**Student:** Two elastomer seals close a vessel flange, and a pump evacuates the space between them. Each seal passes the same gas for the same pressure difference. Why should the pair do much better than half the load of one seal?

**Lecturer:** Because the inner seal is driven by the pressure in the space between the seals, and the pump lowers that pressure. To turn this into a formula, we fix the premises.

1. One gas is followed. Its partial pressure is $p_a$ outside, $p_m$ in the interspace and $p_c$ in the vessel. Each of the three is uniform in its own space.
2. The state is steady, and all parts have one temperature $T$.
3. The gas is ideal. Flows are counted as throughput $Q$, which is $k_BT$ times the number of molecules per unit time, with unit Pa m³/s. Flow toward the vessel is positive.
4. Gas crosses the seals by permeation alone: there are no leaks past them, and they release no gas stored earlier.
5. The two seals are equal.

**Student:** You haven't said why a solid seal should have a conductance at all. That word belongs to tubes.

**Lecturer:** Then we derive it. Treat the seal as a slab with path length $w$ from its high-pressure face to its low-pressure face, exposed height $h$ and perimeter $L$. Let the dissolved gas have concentration $c(x)$ and a constant diffusion coefficient $D$. Fick's law gives the molecular flux

$$J=-D\,\frac{dc}{dx}.$$

In the steady state no gas accumulates in the slab, so $J$ doesn't depend on $x$. With constant $D$, the slope $dc/dx$ is then constant too, and $c$ is linear in $x$.

**Student:** And the pressures?

**Lecturer:** They enter at the faces. Assume Henry's law, $c=\sigma p$, with a constant solubility $\sigma$ and equilibrium between each face and its adjoining gas. For an upstream pressure $p_u$ and a downstream pressure $p_d$,

$$J=\frac{D\sigma(p_u-p_d)}{w}.$$

Multiply by the area $Lh$ to get molecules per unit time, and by $k_BT$ to get throughput:

$$Q=G(p_u-p_d),\qquad G=K\,\frac{Lh}{w},\qquad K=k_BT\,D\sigma .$$

The permeability $K$ has unit m²/s, so $G$ has unit m³/s. That is the permeation conductance. Its independence of pressure rests on constant $D$ and $\sigma$.

**Student:** Fine. Now the pump. I would write its throughput as speed times pressure.

**Lecturer:** We start there: the pump removes $Sp_m$, where $S$ is the speed available at the interspace. We also set $p_c=0$ for now. The three flows are

$$Q_{\text{out}}=G(p_a-p_m),\qquad Q_{\text{pump}}=Sp_m,\qquad Q=Gp_m .$$

The first crosses the outer seal, the second goes to the pump, and the third enters the vessel. Since no gas accumulates in the interspace,

$$G(p_a-p_m)=Sp_m+Gp_m .$$

Collect the terms in $p_m$:

$$Gp_a=(S+2G)p_m,\qquad p_m=\frac{Gp_a}{S+2G}.$$

The inner seal passes $G$ times this pressure:

$$\boxed{Q=\frac{G^2p_a}{S+2G}}$$

**Student:** The 2 bothers me. Gas leaves the interspace through one inner seal, so I expected $S+G$.

**Lecturer:** The second $G$ comes from the outer seal. As $p_m$ rises, the outflow through the inner seal grows by $G$ per unit pressure, and the inflow through the outer seal falls by $G$ per unit pressure. Both act against a further rise. You can test the 2 by switching the pump off. With $S=0$,

$$p_m=\frac{p_a}{2},\qquad Q=\frac{Gp_a}{2}.$$

This is the load of two equal conductances in series, the half that you named at the start. With $S+G$ in the denominator, the unpumped pair would pass as much as one seal.

**Student:** So what do I gain over a single seal?

**Lecturer:** A single seal between the same outside pressure and an empty vessel passes $Q_1=Gp_a$. Divide:

$$\frac{Q}{Q_1}=\frac{G}{S+2G},\qquad \frac{Q_1}{Q}=2+\frac{S}{G}.$$

For $S\gg G$ the first ratio tends to $G/S$. The load falls **to** the fraction $G/S$ of the single-seal load, which means that it is divided by $S/G$.

**Student:** How much larger must $S$ be before I may drop the $2G$?

**Lecturer:** Compare the short form with the full ratio:

$$\frac{G/S}{G/(S+2G)}=1+\frac{2G}{S}.$$

The short form overstates the load by the relative amount $2G/S$. If you tolerate a relative error $\varepsilon$, you need $S\ge 2G/\varepsilon$.

**Student:** Here is my next objection. The pump pulls on the outer seal as well. Don't I draw in more gas than before?

**Lecturer:** More than the unpumped pair draws, yes. Insert $p_m$ into the outer flow:

$$Q_{\text{out}}=Gp_a\,\frac{S+G}{S+2G}.$$

This rises from $Gp_a/2$ at $S=0$ toward $Gp_a$ for large $S$. It stays below the flow through a single seal, because $S+G<S+2G$. Of the gas that crosses the outer seal, the fraction

$$\frac{Q}{Q_{\text{out}}}=\frac{G}{S+G}$$

reaches the vessel, and the pump takes the rest. The outer seal is thus loaded almost like a single seal when $S\gg G$, while the inner seal sees a small driving pressure.

**Student:** By your formula, I can make the load as small as I like with a bigger pump. I don't believe that.

**Lecturer:** Your doubt concerns the premise $Q_{\text{pump}}=Sp_m$, which lets the pump reach zero pressure. Give the pump an ultimate partial pressure $p_0$ for this gas, at which its net throughput vanishes. The pump law becomes

$$Q_{\text{pump}}=S(p_m-p_0).$$

The interspace balance is now

$$G(p_a-p_m)=S(p_m-p_0)+Gp_m,$$

and solving it as before gives

$$p_m=\frac{Gp_a+Sp_0}{S+2G},\qquad Q=\frac{G(Gp_a+Sp_0)}{S+2G}.$$

As $S$ grows without bound, $p_m$ tends to $p_0$ and $Q$ tends to $Gp_0$. The suppression $Q_1/Q$ then tends to $p_a/p_0$, whatever the value of $G$.

**Student:** Does more speed at least never hurt?

**Lecturer:** Differentiate at fixed $p_0$:

$$\frac{dQ}{dS}=G\,\frac{p_0(S+2G)-(Gp_a+Sp_0)}{(S+2G)^2}=\frac{G^2(2p_0-p_a)}{(S+2G)^2}.$$

More speed lowers the load if $p_0<p_a/2$. The limit $p_a/2$ is the pressure that the interspace takes without a pump. A pump whose ultimate pressure lies above it would feed gas into the interspace.

**Student:** And where does extra speed stop paying?

**Lecturer:** Compare the two terms in the numerator. They are equal at $S=Gp_a/p_0$. Well above this speed, the term $Sp_0$ dominates, and a lower $p_0$ helps more than a higher $S$.

**Student:** My pump is connected through a tube. Do I put its rated speed into the formula?

**Lecturer:** No, $S$ is the speed at the interspace. Let the tube have a constant conductance $C$, the pump a speed $S_p$ at its inlet, and the inlet a pressure $p_p$. The same throughput crosses the tube and enters the pump:

$$C(p_m-p_p)=S_p(p_p-p_0).$$

Solve for the inlet pressure:

$$p_p=\frac{Cp_m+S_pp_0}{C+S_p}.$$

Put this into the left side:

$$C(p_m-p_p)=\frac{CS_p}{C+S_p}\,(p_m-p_0).$$

So the pump law keeps its form, with

$$S=\frac{CS_p}{C+S_p}.$$

This is smaller than either $C$ or $S_p$. A faster pump behind the same tube can't raise $S$ above $C$.

**Student:** One assumption is left. You set the vessel pressure to zero. Surely that is safe if it is tiny compared with the pressure outside?

**Lecturer:** That comparison suits a single seal, whose load is $G(p_a-p_c)$. The inner seal of the pair sees $p_m$ on its outer side, so $p_c$ has to be small compared with $p_m$. Keep it in the balance:

$$G(p_a-p_m)=S(p_m-p_0)+G(p_m-p_c).$$

Then

$$p_m=\frac{Gp_a+Sp_0+Gp_c}{S+2G}.$$

The vessel load is $Q=G(p_m-p_c)$. Put both terms over the common denominator; the coefficient of $p_c$ is $G-(S+2G)=-(S+G)$, and

$$Q=\frac{G\left[Gp_a+Sp_0-(S+G)p_c\right]}{S+2G}.$$

Relative to the load at $p_c=0$, the vessel pressure lowers $Q$ by the fraction

$$\delta=\frac{(S+G)p_c}{Gp_a+Sp_0}.$$

The vessel pressure may be dropped when $\delta\ll1$. If $\delta>1$, the sign of $Q$ reverses and gas permeates from the vessel into the interspace.

**Student:** So the boxed result needs $p_0=0$ and $p_c=0$, or both terms small beside $Gp_a$.

**Lecturer:** Precisely: $Sp_0\ll Gp_a$ and $(S+G)p_c\ll Gp_a$. The form $G/S$ needs $2G\ll S$ in addition.

**Student:** Let me see it on the paired butyl seals of a large extreme-ultraviolet optics vessel.

**Lecturer:** We take a model pair and follow water vapour. Each seal has a perimeter of 6 m, an exposed height of 5 mm and a permeation path of 6 mm. The permeability is assumed to be 5 × 10⁻¹¹ m²/s, so the results belong to this model and not to a particular butyl compound. The water-vapour pressure is 1200 Pa outside and 10⁻⁶ Pa in the vessel.

The pump has a speed of 1000 cm³/s for water vapour. Its tube has an assumed conductance of 100 cm³/s, and its ultimate water-vapour pressure is assumed to be 10⁻³ Pa.

**Student:** First the conductance of a seal, then the speed at the interspace.

**Lecturer:** From $G=KLh/w$ we get 2.50 × 10⁻⁴ cm³/s. From $S=CS_p/(C+S_p)$ we get 90.9 cm³/s. Their ratio $G/S$ is 2.75 × 10⁻⁶, and dropping $2G$ changes the ideal load by the relative amount 5.50 × 10⁻⁶.

| Quantity | Value | Unit |
|---|---:|---|
| Load of a single seal, $G(p_a-p_c)$ | 3.00 × 10⁻⁷ | Pa m³/s |
| Load of the unpumped pair, half of that | 1.50 × 10⁻⁷ | Pa m³/s |
| Load of the pumped pair, $p_0=p_c=0$ | 8.25 × 10⁻¹³ | Pa m³/s |
| Interspace pressure with $p_0$ and $p_c$ | 0.00430 | Pa |
| Load of the pumped pair with $p_0$ and $p_c$ | 1.07 × 10⁻¹² | Pa m³/s |

**Student:** The last load is larger than the ideal one. Is that the pump's ultimate pressure?

**Lecturer:** Yes. The term $Sp_0$ supplies 23.3 percent of the numerator $Gp_a+Sp_0$. The vessel pressure acts the other way, but its fraction $\delta$ is just 2.33 × 10⁻⁴. With both included, the pumped pair divides the single-seal load by 2.79 × 10⁵.

Compared with an ideal pump, one with an ultimate pressure of 10⁻³ Pa gives nearly the same load at low speed, but its load levels off at $Gp_0$ while the ideal one keeps falling. The plot shows both loads against $S$ for the model seals, with $p_a$ fixed at 1200 Pa and $p_c=0$. At $S=Gp_a/p_0$, here 300 cm³/s, the ultimate pressure doubles the load.

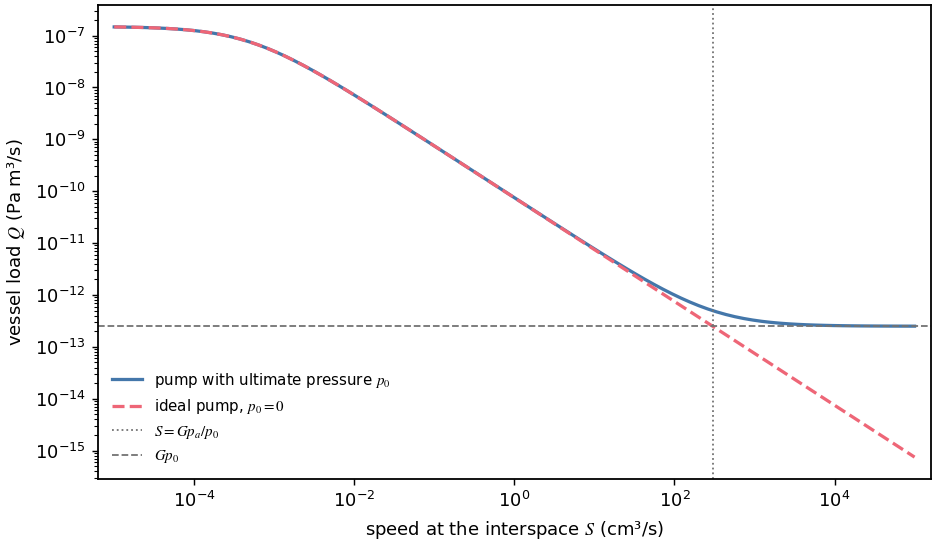

